\section*{Does soft reset still give $kT/2C$ when the pixel is illuminated?}

\textbf{Question.} My pixel switches from a logarithmic to a linear mode. In the logarithmic phase the gate of the reset transistor is held fixed, and the transistor carries the photocurrent in weak inversion. The gate is then stepped up for a soft reset, after which the transistor is switched off and linear integration begins. For the soft reset I use
\begin{equation}
\sigma^2(t)=\frac{kT}{2C}\left[1-\left(\frac{t_0}{t+t_0}\right)^2\right]+\sigma^2(0)\left(\frac{t_0}{t+t_0}\right)^2 ,
\label{eq:soft}
\end{equation}
where $\sigma^2$ is the variance of the node voltage and the transistor current decays as $C(kT/q)/(t+t_0)$. This tends to $kT/2C$. But light keeps falling on the photodiode during the reset. Does the derivation allow for that, and if not, what changes for a 20 fF node at 350 K?

\bigskip
\textbf{Answer.} It does not. Equation (\ref{eq:soft}) assumes that the reset transistor carries the only current at the node. A photocurrent $I_p$ adds noise, and to first order a long reset then ends at
\begin{equation}
\sigma^2\simeq\frac{kT}{2C}+\frac{q I_p t}{3C^2}.
\label{eq:short}
\end{equation}

\subsection*{Where the assumption enters}

Let $V_T=kT/q$, and let $V$ be the node voltage, which the transistor current $I$ raises and $I_p$ lowers. I take $C$ and $I_p$ as constant, the gate as noiseless, and the drain as high enough for the reverse current to be dropped. In weak inversion at fixed gate and bulk voltage, $I\propto e^{-V/V_T}$. The mean current balance is
\begin{equation}
C\frac{dV}{dt}=I-I_p
\quad\Rightarrow\quad
\frac{dI}{dt}=-\frac{I(I-I_p)}{CV_T}.
\label{eq:mean}
\end{equation}

Both currents have independent shot noise, with the convention $\langle i(t)i(t')\rangle=qI\,\delta(t-t')$ for the transistor and the same form with $I_p$ for the photodiode. For voltage fluctuations much smaller than $V_T$, the transistor acts as a conductance $I/V_T$, so
\begin{equation}
\frac{d\sigma^2}{dt}=-\frac{2I}{CV_T}\,\sigma^2+\frac{q(I+I_p)}{C^2}.
\label{eq:var}
\end{equation}

The assumption $I_p=0$ is thus used twice: in the decay law (\ref{eq:mean}) and in the noise source of (\ref{eq:var}). With it, $I=CV_T/(t+t_0)$, where $t_0=CV_T/I(0)$, and (\ref{eq:var}) becomes
\begin{equation}
\frac{d}{dt}\left[(t+t_0)^2\sigma^2\right]=\frac{kT}{C}\,(t+t_0).
\end{equation}
Integration from 0 to $t$ gives (\ref{eq:soft}).

The logarithmic phase shows what is missing. In its steady state $I=I_p$, and setting the right side of (\ref{eq:var}) to zero gives $\sigma^2=kT/C$. Two opposing currents of equal mean supply twice the shot noise of one, while only the transistor supplies damping.

\subsection*{Keeping the photocurrent}

Let $\tau=CV_T/I_p$ and $w=C\sigma^2/kT$, and take $I(0)>I_p$. A convenient variable is
\begin{equation}
u=\frac{I_p}{I-I_p},\qquad \frac{du}{dt}=\frac{1+u}{\tau},
\end{equation}
where the second relation follows from (\ref{eq:mean}). Hence
\begin{equation}
u_0=\frac{t_0}{\tau-t_0},\qquad
u(t)=\frac{\tau\,e^{t/\tau}}{\tau-t_0}-1 .
\end{equation}
Since $I=I_p(1+u)/u$, equation (\ref{eq:var}) turns into
\begin{equation}
\frac{d(u^2w)}{du}=u+\frac{u^2}{1+u}.
\label{eq:split}
\end{equation}
The first term on the right is the transistor's shot noise, the second the photocurrent's. Integration gives
\begin{equation}
w=\frac12+\left(w_0-\frac12\right)\frac{u_0^2}{u^2}+\frac{P(u)-P(u_0)}{u^2},
\qquad P(u)=\frac{u^2}{2}-u+\ln(1+u),
\label{eq:full}
\end{equation}
with $w_0=w(0)$. For $t\gg\tau$, $u$ grows without bound and $w\to1$: the node returns to $kT/C$, and the halving is lost.

\subsection*{The first correction}

For a small photocurrent, let
\begin{equation}
a=\frac{t+t_0}{\tau}=\frac{I_p(t+t_0)}{CV_T},\qquad r=\frac{t_0}{t+t_0}.
\end{equation}
At fixed $r$, the expansions needed are
\begin{equation}
u_0=ra+r^2a^2+\dots,\qquad
u=a+\frac{1+r^2}{2}\,a^2+\dots,\qquad
P(u)=\frac{u^3}{3}+\dots
\end{equation}
They give $u_0^2/u^2=r^2[1-a(1-r)^2]+\dots$, and therefore
\begin{equation}
w=\frac12(1-r^2)+w_0r^2
+a\left[\frac{1-r^3}{3}+\left(\frac12-w_0\right)r^2(1-r)^2\right]+O(a^2).
\label{eq:first}
\end{equation}
The terms without $a$ are (\ref{eq:soft}); the term in $a$ is the correction. For $t\gg t_0$ its bracket tends to $1/3$, which gives (\ref{eq:short}).

The factor $1/3$ has a direct meaning. When $t_0\ll t\ll\tau$, a fluctuation produced at time $s$ is reduced by the factor $s/t$ at the end of the reset. The mean of $(s/t)^2$ over the reset is $1/3$, so one third of the photocurrent's shot-noise variance remains.

\subsection*{Size in your pixel}

You give the temperature and the capacitance. For the rest I use a model pixel with an assumed transistor current $I(0)=10$ nA just after the gate step, still in weak inversion, and an assumed reset time $t=5$ $\mu$s. Then $V_T=30.2$ mV and $t_0=60.3$ ns. The reset starts from the steady logarithmic phase, so $w_0=1$.

Without photocurrent during the reset, (\ref{eq:soft}) gives a noise of 43.4 electrons rms. The table lists the increase in variance relative to (\ref{eq:soft}) for three assumed photocurrents.

\begin{center}
\begin{tabular}{cccc}
\hline
$I_p$ (pA) & $I_pt/q$ (electrons) & first correction, (\ref{eq:first}) & full change, (\ref{eq:full})\\
\hline
1 & 31.2 & 0.559\,\% & 0.558\,\%\\
10 & 312 & 5.59\,\% & 5.47\,\%\\
100 & 3120 & 55.9\,\% & 45.0\,\%\\
\hline
\end{tabular}
\end{center}

At 10 pA the noise rises to 44.6 electrons rms. At 100 pA it reaches 52.2 electrons rms, against 61.4 for the full $kT/C$. In all three rows the first correction is larger than the full change.

Without photocurrent the variance settles at $kT/2C$, whereas with any of the three photocurrents it passes through a minimum and climbs back towards $kT/C$, sooner for the larger currents. The figure shows this as $C\sigma^2/kT$ against the reset time, from (\ref{eq:soft}) without photocurrent and from (\ref{eq:full}) with it, for $C=20$ fF, $T=350$ K, $I(0)=10$ nA and $w_0=1$.

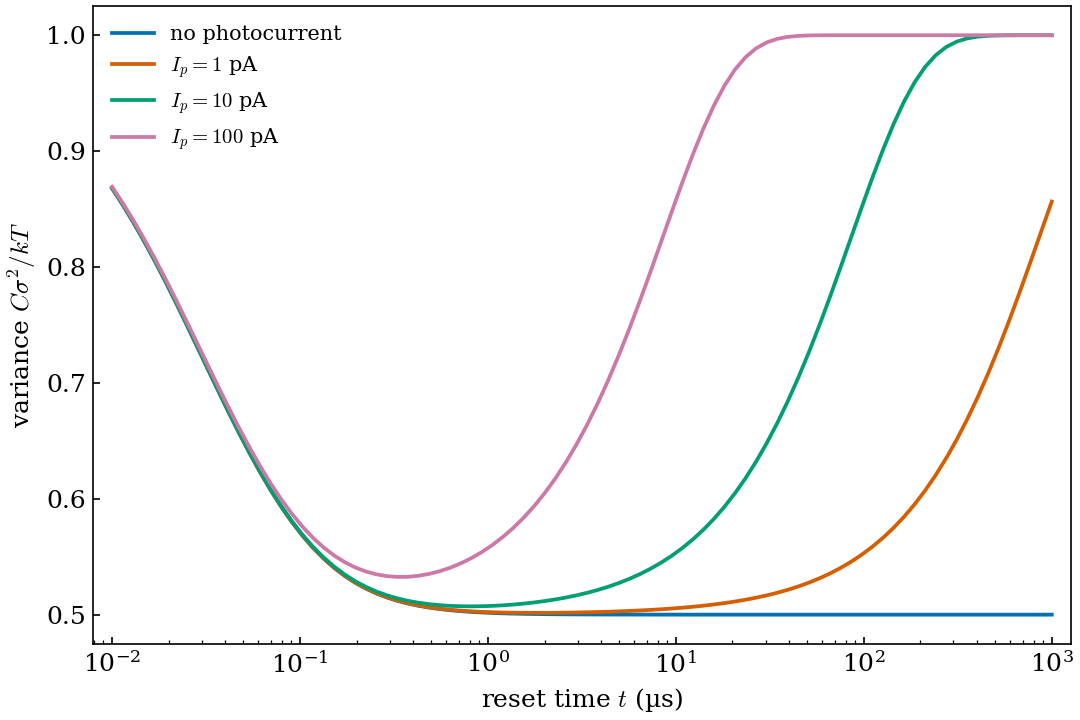

For $t\gg t_0$, (\ref{eq:short}) also gives a simple light limit. The relative increase in variance is $2I_pt/(3CV_T)$, so to first order it stays below one tenth if
\begin{equation}
\frac{I_pt}{q}<\frac{3}{20}\,\frac{CV_T}{q}.
\end{equation}
For your node the right side is 565 electrons collected during the reset. A dark current that is constant and has the same shot noise counts towards this limit, because it enters (\ref{eq:mean}) and (\ref{eq:var}) exactly as $I_p$ does.